\section{Maximum neutral fraction of an amphoteric dangling bond}

An isolated dangling bond on hydrogenated Si(001) is modelled as one orbital that holds zero, one or two electrons, with charge states $+$, $0$ and $-$. The first electron costs the energy $E$, the second $E+U$. The bond exchanges electrons with the crystal at temperature $T$ and Fermi level $E_F$, measured from the same zero as $E$. Bonds do not interact, no magnetic field acts, and spin is the sole degeneracy. $E$ and $U$ are independent of $E_F$, which is varied at fixed $T$. Define
\begin{equation}
y=\frac{E_F-E}{k_BT},\qquad u=\frac{U}{k_BT},\qquad q=e^{-u/2}.
\end{equation}

\subsection*{Wrong attempt}

The following derivation is wrong. It gives each charge state a single Boltzmann weight,
\begin{equation}
w_+=1,\qquad w_0=e^{y},\qquad w_-=e^{2y-u}
\qquad\text{(wrong)}.
\label{eq:db-wrong-weights}
\end{equation}
Dividing $w_0$ by the sum of the weights gives
\begin{equation}
f_0^{\mathrm{wrong}}=\frac{1}{1+e^{-y}+e^{y-u}}
=\frac{1}{1+2q\cosh(y-u/2)}.
\end{equation}
Since $\cosh$ has its minimum 1 at zero argument, the attempt places the maximum at $E_F=E+U/2$, with the value
\begin{equation}
f_{0,\max}^{\mathrm{wrong}}=\frac{1}{1+2e^{-U/2k_BT}}
\qquad\text{(wrong)}.
\label{eq:db-wrong-max}
\end{equation}

\subsection*{Symptom}

For $U=0$ the spin-up and spin-down states fill independently. At $E_F=E$ each is occupied with probability $1/2$, so exactly one is occupied with probability
\begin{equation}
2\cdot\tfrac12\cdot\tfrac12=\tfrac12 .
\end{equation}
Equation~\eqref{eq:db-wrong-max} gives $1/3$ instead.

\subsection*{Faulty line}

The fault is $w_0=e^{y}$ in Eq.~\eqref{eq:db-wrong-weights}. The single electron can have spin up or spin down, and each of these two microstates contributes $e^{y}$. The empty and the doubly occupied orbital are one microstate each.

\subsection*{Mended derivation}

The weights are
\begin{equation}
w_+=1,\qquad w_0=2e^{y},\qquad w_-=e^{2y-u},
\end{equation}
and the neutral fraction becomes
\begin{equation}
f_0=\frac{2e^{y}}{1+2e^{y}+e^{2y-u}}
=\frac{1}{1+q\cosh(y-u/2)}.
\end{equation}
Its maximum again lies at $y=u/2$:
\begin{equation}
E_F=E+\frac U2,\qquad
f_{0,\max}=\frac{1}{1+e^{-U/2k_BT}} .
\label{eq:db-right-max}
\end{equation}
At $U=0$ this equals $1/2$, as independent filling requires. At the maximum $w_+=w_-=1$, so the charged bonds are half positive and half negative. The slip therefore leaves the position of the maximum unchanged and alters its height.

\subsection*{Size of the error}

The wrong maximum is too low by
\begin{equation}
f_{0,\max}-f_{0,\max}^{\mathrm{wrong}}
=\frac{q}{(1+q)(1+2q)} .
\end{equation}
The charged fraction at the maximum is overstated by the factor
\begin{equation}
\frac{1-f_{0,\max}^{\mathrm{wrong}}}{1-f_{0,\max}}
=1+\frac{1}{1+2q}.
\end{equation}

For the model bond, take $T=300$~K and an assumed correlation energy $U=0.2$~eV. Equation~\eqref{eq:db-right-max} gives a maximum neutral fraction of 98.0\%, whereas the wrong attempt gives 96.0\%. The error is 2.0 percentage points. The corresponding charged fractions are 2.05\% and 4.01\%, so the slip overstates the charged fraction by a factor of 1.96.

The correlation energy $U$ is varied from 0 to 0.2~eV at fixed $T=300$~K, and the maximum neutral fraction is plotted for the mended and the wrong weights. The wrong curve starts at 1/3 instead of 1/2 and stays below the mended one over the whole range. Both rise towards 1, and the gap between them is much smaller at the largest $U$ shown than at $U=0$.

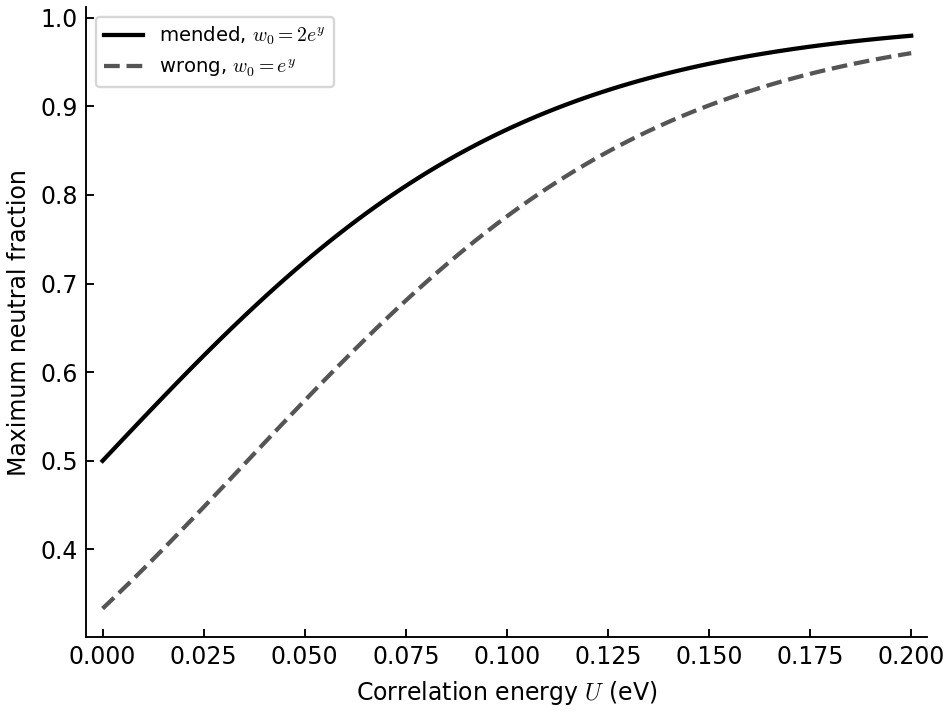

